# Ion-activated growth with site-limited radical sticking

## Model and notation

A flat film surface receives ions at flux $J_i$ and radicals at flux $J_r$ (particles per area and time). Both fluxes are positive unless a beam is said to be off. The surface carries $n_0$ sites per area. A site is either *covered* (terminated) or *open* (a dangling bond). The mean open fraction is $\theta$, so the coverage is $1-\theta$.

Premises:

- **P1.** Ions and radicals arrive independently, at random times and places (Poisson arrivals). The fluxes are uniform over the reach of one ion impact.
- **P2.** An ion landing at displacement $\boldsymbol\rho$ from a covered site opens it with probability $p(\boldsymbol\rho)$, whatever the state of the other sites. Open sites stay open. On a fully covered surface one ion opens $y$ sites on average.
- **P3.** Each radical meets one site, all sites being equally likely. At an open site it attaches with probability $s$, where $0<s\le 1$. At a covered site it does not attach. A radical that fails to attach leaves the surface.
- **P4.** An attachment adds one growth unit to the film, consumes one open site and leaves a covered site in its place.
- **P5.** No other process opens or closes sites, and open sites do not migrate. Ions neither add nor remove growth units.
- **P6.** Ion energy, angle of incidence, radical species and substrate temperature are fixed. The quantities $p$, $s$ and $n_0$ do not depend on the fluxes or on time.

Abbreviations:

$$a=yJ_i,\qquad b=sJ_r,\qquad x=\frac{a}{b}.$$

Both $a$ and $b$ are fluxes; $x$ is a pure number. The growth flux $R$ is the number of attachments per area and time in the steady state.

## Problem 1. The site balance

Find the rate at which one covered site opens and the rate at which one open site closes. Derive the equation for $\theta(t)$.

**Solution.** Define the opening cross-section

$$\sigma=\int p(\boldsymbol\rho)\,d^2\rho .$$

On a fully covered surface an area element $d^2\rho$ holds on average $n_0\,d^2\rho$ sites that the ion can open. Summing over the elements gives $y=n_0\sigma$.

Now fix one covered site. Ions land in the element $d^2\rho$ at rate $J_i\,d^2\rho$, and each opens the site with probability $p$. The opening rate is

$$k_+=\sigma J_i=\frac{yJ_i}{n_0}=\frac{a}{n_0}.$$

By P3 each site receives $J_r/n_0$ radicals per unit time. An open site captures the fraction $s$ of them, and by P4 a capture closes it. The closing rate is

$$k_-=\frac{sJ_r}{n_0}=\frac{b}{n_0}.$$

Neither rate depends on the state of neighbouring sites. The probability that a given site is open therefore obeys a closed equation, even if one ion opens several sites at once. This probability is $\theta$, and $d\theta/dt=k_+(1-\theta)-k_-\theta$. Multiplying by $n_0$,

$$n_0\frac{d\theta}{dt}=a(1-\theta)-b\,\theta . \tag{1}$$

The first term is the flux of openings. The second is the flux of closings, which by P4 is the instantaneous flux of attachments. Thus $a$ is the opening flux on a fully covered surface, and $b$ is the attachment flux on a fully open one.

## Problem 2. Relaxation of the open fraction

(a) Solve (1) for constant fluxes.

(b) The ion beam is switched on at $t=0$ over a fully covered surface, with the radical beam running. Find the number $N(t)$ of attachments per area.

(c) The ion beam is switched off in the steady state. How many more radicals attach per area?

**Solution.** (a) Collect the terms in $\theta$:

$$n_0\frac{d\theta}{dt}=(a+b)(\theta_s-\theta),\qquad \theta_s=\frac{a}{a+b}=\frac{x}{1+x}. \tag{2}$$

The solution with initial value $\theta_0$ is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-t/\tau},\qquad \tau=\frac{n_0}{a+b}. \tag{3}$$

Every initial state relaxes to $\theta_s$. The steady open fraction is set by the ratio of the fluxes, the relaxation time by their weighted sum.

(b) Put $\theta_0=0$ and integrate the attachment flux:

$$N(t)=\int_0^t b\,\theta\,dt'=b\,\theta_s\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

For $t\ll\tau$ this is $N\simeq ab\,t^2/(2n_0)$. The start is quadratic because a site has to open before it can capture a radical. For $t\gg\tau$ the curve approaches the line $b\,\theta_s(t-\tau)$, so growth lags the ion beam by $\tau$.

(c) With $a=0$, equation (1) gives

$$\theta(t)=\theta_s\,e^{-t/\tau_r},\qquad \tau_r=\frac{n_0}{b}=(1+x)\,\tau . \tag{4}$$

The further deposit is

$$\int_0^\infty b\,\theta\,dt=b\,\theta_s\tau_r=n_0\theta_s .$$

Each site left open takes one radical, and growth then stops. The radical flux during the decay sets its duration but not the amount deposited.

## Problem 3. The growth law

(a) Find the steady growth flux $R$.

(b) Derive it again by following one site through its cycle.

(c) Find the effective sticking probability $s_{\rm eff}=R/J_r$ and the growth yield per ion $Y=R/J_i$.

**Solution.** (a) The steady attachment flux is $R=b\,\theta_s$. With (2),

$$\boxed{R=\frac{ab}{a+b}=\frac{(yJ_i)(sJ_r)}{yJ_i+sJ_r}} \tag{5}$$

The steady opening flux $a(1-\theta_s)$ has the same value: one opening is spent per attachment. Equation (5) holds under P1–P6, at constant fluxes, once the transient in (3) has decayed. The site density $n_0$ has dropped out.

If the film contains $n_f$ growth units per volume, its thickness grows at the rate

$$v=\frac{R}{n_f}. \tag{6}$$

(b) A state that is left at constant rate $k$ has the dwell-time density $ke^{-kt}$, with mean $1/k$. A site therefore stays covered for a mean time $n_0/a$ and open for a mean time $n_0/b$. Each full cycle adds one growth unit.

By the law of large numbers, the long-time number of cycles per unit time is the reciprocal of the mean cycle time. With $n_0$ sites per area, $R=n_0/(n_0/a+n_0/b)$, or

$$\frac1R=\frac1{yJ_i}+\frac1{sJ_r}. \tag{7}$$

This is (5) again. The reciprocal fluxes add because the two waiting times follow one another.

(c) From $R=b\,\theta_s=a(1-\theta_s)$,

$$s_{\rm eff}=s\,\theta_s,\qquad Y=y\,(1-\theta_s),\qquad \frac{s_{\rm eff}}{s}+\frac{Y}{y}=1. \tag{8}$$

The effective sticking probability depends on the flux ratio although $s$ is constant. Any change of the fluxes that uses the radicals better lowers the yield per ion.

## Problem 4. Limiting regimes and uniformity

(a) Find the limits of (5) and bound $R$ by the smaller of $a$ and $b$.

(b) Find the orders of growth in the two fluxes, and the gain on doubling either flux.

(c) The radical flux is uniform over a wafer. The ion flux is $J_i$ at the centre and $\kappa J_i$ at the edge, with $0<\kappa<1$. Which $x$ at the centre keeps the relative drop in growth rate at or below a tolerance $\varepsilon$, where $0<\varepsilon<1-\kappa$?

**Solution.** (a) Write (5) in two ways:

$$R=\frac{a}{1+x}=\frac{b}{1+1/x}.$$

- **High radical flux, $x\ll1$.** Here $\theta_s\to0$ and $R\to yJ_i$. The surface is nearly covered, and the wait for an ion fills nearly the whole cycle. Growth is *ion-limited*. The relative shortfall is $(a-R)/a=\theta_s<x$.
- **High ion flux, $x\gg1$.** Here $\theta_s\to1$ and $R\to sJ_r$. The surface is nearly open, and the wait for a radical fills nearly the whole cycle. Growth is *radical-limited*. The relative shortfall is $(b-R)/b=1-\theta_s<1/x$.

The crossover $x=1$ lies at the ion flux

$$J_i^*=\frac{sJ_r}{y}, \tag{9}$$

where $\theta_s=1/2$ and $R=b/2$. In general $x=J_i/J_i^*$.

Let $m$ be the smaller and $M$ the larger of $a$ and $b$. Then $R=m/(1+m/M)$ with $0<m/M\le1$, so

$$\frac m2\le R<m .$$

(b) Differentiate $\ln R=\ln a+\ln b-\ln(a+b)$:

$$\frac{\partial\ln R}{\partial\ln J_i}=1-\theta_s,\qquad \frac{\partial\ln R}{\partial\ln J_r}=\theta_s . \tag{10}$$

The local slope of a log–log plot of rate against radical flux is the open fraction. The two orders sum to 1: scaling both fluxes by one factor scales $R$ by that factor.

For a doubling of one flux, with $\theta_s$ taken before the change,

$$\frac{R(2J_i,J_r)}{R(J_i,J_r)}=\frac{2}{1+\theta_s},\qquad \frac{R(J_i,2J_r)}{R(J_i,J_r)}=\frac{2}{2-\theta_s}. \tag{11}$$

(c) Open sites do not migrate, so (5) holds locally. At the edge $x$ is replaced by $\kappa x$, and the relative drop is

$$D=1-\frac{R_{\rm edge}}{R_{\rm centre}}=1-\frac{\kappa(1+x)}{1+\kappa x}=\frac{1-\kappa}{1+\kappa x}. \tag{12}$$

In the ion-limited limit $D\to1-\kappa$, and the film copies the ion profile. As $x$ rises, $D$ falls monotonically to zero. The condition $D\le\varepsilon$ becomes

$$x\ge x_u=\frac{1-\kappa-\varepsilon}{\kappa\,\varepsilon}. \tag{13}$$

By (8), this uniformity limits the yield per ion to $Y\le y/(1+x_u)$.

## Problem 5. Finding $y$ and $s$ from two rates

At a fixed, known $J_r$, the ion fluxes $J_1<J_2$ give the growth fluxes $R_1$ and $R_2$.

(a) Find $y$ and $s$. Which readings are compatible with the model?

(b) Each growth flux has a relative error of magnitude at most $\eta$; the beam fluxes are taken as free of error. Bound the errors of $y$ and $s$ to first order in $\eta$.

**Solution.** (a) By (7), $1/R$ is linear in $1/J_i$, with slope $1/y$ and intercept $1/b$. Equivalently, $J_i/R=1/y+J_i/b$. Subtracting the two readings in each form gives

$$y=\frac{1/J_1-1/J_2}{1/R_1-1/R_2},\qquad b=\frac{J_2-J_1}{J_2/R_2-J_1/R_1},\qquad s=\frac{b}{J_r}. \tag{14}$$

A positive, finite $y$ requires $R_2>R_1$. A positive, finite $b$ requires $J_2/R_2>J_1/R_1$. Together,

$$1<\frac{R_2}{R_1}<\frac{J_2}{J_1}. \tag{15}$$

The rate has to rise with ion flux, but less than in proportion. In addition, P3 requires $b\le J_r$.

(b) Put $Y_1=R_1/J_1$ and $Y_2=R_2/J_2$. Logarithmic differentiation of (14) gives

$$\delta\ln y=\frac{R_2\,\delta\ln R_1-R_1\,\delta\ln R_2}{R_2-R_1},\qquad \delta\ln s=\frac{Y_1\,\delta\ln R_2-Y_2\,\delta\ln R_1}{Y_1-Y_2}.$$

The worst case has errors of magnitude $\eta$ and opposite sign. Let $\theta_1$ and $\theta_2$ be the steady open fractions at the two readings. Inserting $R=b\,\theta_s$ and $Y=y(1-\theta_s)$,

$$|\delta\ln y|\le\eta\,\frac{\theta_1+\theta_2}{\theta_2-\theta_1},\qquad |\delta\ln s|\le\eta\,\frac{2-\theta_1-\theta_2}{\theta_2-\theta_1}. \tag{16}$$

The first bound tends to $\eta$ as $\theta_1\to0$, the second as $\theta_2\to1$. Both diverge as the readings merge. A good value of $y$ thus needs a reading on the ion-limited side, and a good value of $s$ one on the radical-limited side.

## Problem 6. A chopped ion beam

Steady rates do not contain $n_0$. To find it, chop the ion beam with period $T$: flux $J_i$ for a time $fT$, then zero for a time $(1-f)T$, with $0<f<1$. The radical beam runs continuously.

(a) Find the mean growth flux $\bar R$ in the periodic state.

(b) Find its limits for slow and fast chopping, and show that one value of $\bar R$ between them fixes $n_0$.

**Solution.** (a) Let $x$, $\theta_s$, $\tau$ and $R$ refer to the beam-on flux. Define

$$e_1=e^{-fT/\tau},\qquad e_2=e^{-(1-f)T/\tau_r}.$$

Let $\theta_A$ and $\theta_B$ be the open fractions at the start and end of the on phase. Relaxation as in (3) and (4), with periodicity, gives

$$\theta_B=\theta_s+(\theta_A-\theta_s)\,e_1,\qquad \theta_A=\theta_B\,e_2 .$$

A deviation from this state shrinks by the factor $e_1e_2<1$ in each period, so the surface approaches it from any start. Solving, $\theta_B=\theta_s(1-e_1)/(1-e_1e_2)$, and the swing is

$$\Delta=\theta_B-\theta_A=\theta_s\,\frac{(1-e_1)(1-e_2)}{1-e_1e_2}.$$

Integrate (2) over the on phase:

$$n_0\Delta=(a+b)\left(\theta_s fT-\int_{\rm on}\theta\,dt\right).$$

The deposit per area in that phase is therefore

$$b\int_{\rm on}\theta\,dt=RfT-(1-\theta_s)\,n_0\Delta .$$

In the off phase no site opens and each closing is an attachment, so the deposit is $n_0\Delta$. Add the two and divide by $T$:

$$\bar R=fR+\frac{n_0\theta_s\Delta}{T}.$$

Introduce the scaled period and two half-exponents,

$$z=\frac{T}{\tau_r}=\frac{bT}{n_0},\qquad u_1=\frac{f(1+x)z}{2},\qquad u_2=\frac{(1-f)z}{2},$$

so that $e_1=e^{-2u_1}$ and $e_2=e^{-2u_2}$. From $\coth u=(1+e^{-2u})/(1-e^{-2u})$ it follows that $\Delta=2\theta_s/(\coth u_1+\coth u_2)$. Hence

$$\frac{\bar R}{b}=f\theta_s+\frac{2\theta_s^2}{z\,(\coth u_1+\coth u_2)}. \tag{17}$$

(b) For slow chopping, $z\to\infty$, both hyperbolic cotangents tend to 1 and the second term vanishes:

$$\bar R\to fR=\frac{fab}{a+b}. \tag{18}$$

For fast chopping, $z\to0$, use $u\coth u\to1$. The denominator in (17) tends to

$$\frac{2}{f(1+x)}+\frac{2}{1-f}=\frac{2(1+fx)}{f(1-f)(1+x)}.$$

With $\theta_s=x/(1+x)$ the two terms combine to $fx/(1+fx)$, so

$$\bar R\to\frac{fab}{fa+b}. \tag{19}$$

Slow chopping averages the growth flux. Fast chopping averages the ion flux, since (19) is (5) with $J_i$ replaced by $fJ_i$.

For $u>0$,

$$\frac{d}{du}(u\coth u)=\frac{\sinh 2u-2u}{2\sinh^2u}>0 .$$

The denominator in (17) thus rises strictly with $z$, and $\bar R$ falls strictly from (19) to (18). At any finite period the chopped beam grows less film than a steady beam of the same mean flux. With $x$ and $b$ known from Problem 5, a value of $\bar R$ between the limits gives one root $z$, and then $n_0=bT/z$.

## Problem 7. A hydrocarbon beam experiment

A model carbon hard-mask layer grows on a wafer under a beam of methyl radicals and a separately controlled Ar$^+$ beam of fixed energy. Take P1–P6 to hold, with one carbon atom as the growth unit. The film has an assumed carbon density $n_f$ = 5 × 10²² cm$^{-3}$, the same at all fluxes. The readings are made up for the exercise, and all results belong to this model film.

The radical flux is $J_r$ = 2 × 10¹⁵ cm$^{-2}$ s$^{-1}$ over the whole wafer. The steady readings at the centre are:

| Reading | $J_i$ (cm$^{-2}$ s$^{-1}$) | $v$ (nm/s) |
|---|---|---|
| 1 | 2 × 10¹³ | 0.007 |
| 2 | 2 × 10¹⁴ | 0.025 |

(a) Find $y$ and $s$, with error bounds for a rate error of at most 3 %.

(b) Find the crossover flux and the saturation rate. At each reading, which beam is the better one to double?

(c) The ion flux at the edge is $\kappa$ = 0.8 times that at the centre. Which central ion flux holds the drop in growth rate to 3 %?

(d) The ion beam of reading 2 is chopped with $f$ = 0.25 and $T$ = 20 s. The mean rate is 0.011 nm/s. Find $n_0$, the response times, and the thickness added after the steady beam of reading 2 is switched off.

(e) Which results depend on the assumed density?

**Solution.** (a) By (6), $R_1$ = 3.50 × 10¹³ cm$^{-2}$ s$^{-1}$ and $R_2$ = 1.25 × 10¹⁴ cm$^{-2}$ s$^{-1}$. The rate rises by a factor of 3.57 while the ion flux rises by a factor of 10, so (15) is met. Equation (14) gives

- $y$ = 2.19 sites per ion,
- $b$ = 1.75 × 10¹⁴ cm$^{-2}$ s$^{-1}$,
- $s$ = 0.0875, which is below 1 as P3 requires.

By (2), the open fractions are $\theta_1$ = 0.200 and $\theta_2$ = 0.714. The first-order bounds (16) are 5.3 % for $y$ and 6.3 % for $s$.

(b) By (9), $J_i^*$ = 8.00 × 10¹³ cm$^{-2}$ s$^{-1}$. Reading 1 lies on the ion-limited side of the crossover and reading 2 on the radical-limited side. At this radical flux the rate saturates at $b/n_f$ = 0.0350 nm/s.

Apply (11). At reading 1, doubling the ion flux multiplies the rate by 1.67, and doubling the radical flux multiplies it by 1.11: the ion beam gives more. At reading 2 the factors are 1.17 for the ions and 1.56 for the radicals: the radical beam gives more.

The thickness rate $v$ from (5) and (6) is plotted against the ion flux on logarithmic axes, at $J_r$ = 2 × 10¹⁵ cm$^{-2}$ s$^{-1}$ and with $y$ = 2.19 and $s$ = 0.0875 as found from the two readings. The curve follows the ion-limited line $yJ_i/n_f$ at low flux and levels off towards the radical-limited value of 0.0350 nm/s at high flux. The two limits meet at $J_i^*$, between the readings, where the rate is only half of either.

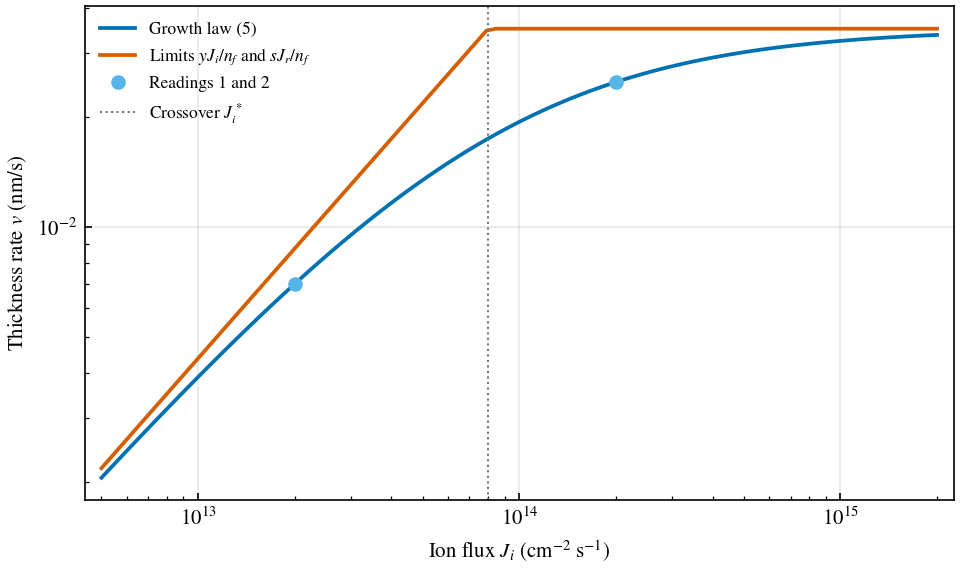

(c) Equation (13) gives $x_u$ = 7.08. The central ion flux has to be at least $x_uJ_i^*$ = 5.67 × 10¹⁴ cm$^{-2}$ s$^{-1}$. Equations (2), (5), (6), (8) and (12) give the following scan at fixed $J_r$.

| Point | $J_i$ (cm$^{-2}$ s$^{-1}$) | $\theta_s$ | $v$ (nm/s) | $Y$ | $s_{\rm eff}$ | $D$ (%) |
|---|---|---|---|---|---|---|
| Reading 1 | 2.00 × 10¹³ | 0.200 | 0.00700 | 1.75 | 0.0175 | 16.7 |
| Crossover | 8.00 × 10¹³ | 1/2 | 0.0175 | 1.09 | 0.0437 | 11.1 |
| Reading 2 | 2.00 × 10¹⁴ | 0.714 | 0.0250 | 0.625 | 0.0625 | 6.67 |
| Tolerance met | 5.67 × 10¹⁴ | 0.876 | 0.0307 | 0.271 | 0.0767 | 3 |

From reading 2 to the last row the ion flux rises by a factor of 2.83 and the rate by a factor of 1.23. The film becomes more uniform while the yield per ion falls.

(d) At reading 2, $x$ = 2.50. The limits (18) and (19) correspond to 0.00625 nm/s and 0.0135 nm/s. The chopped reading lies between them, so (17) has one root.

With $\bar R/b$ = 0.314, the root is $z$ = 3.25. Then $n_0=bT/z$ = 1.08 × 10¹⁵ cm$^{-2}$.

By (3), growth lags the switching-on of this beam by $\tau$ = 1.76 s. By (4), it dies away after switching-off with $\tau_r$ = 6.16 s. The thickness added in that decay, starting from the steady state, is $n_0\theta_2/n_f$ = 0.154 nm.

(e) Multiplying $n_f$ by a factor multiplies $R_1$, $R_2$ and $\bar R$ by that factor. By (14), $y$, $b$ and $s$ take the same factor, which is admissible as long as $s\le1$. The ratios $x$ and $\bar R/b$ are unchanged, and so is the root $z$.

Hence $y$, $s$, $n_0$, $Y$ and $s_{\rm eff}$ are proportional to the assumed density. The open fractions, the crossover flux, the response times, the edge drop and the predicted thickness rates follow from the readings and P1–P6, independently of its value.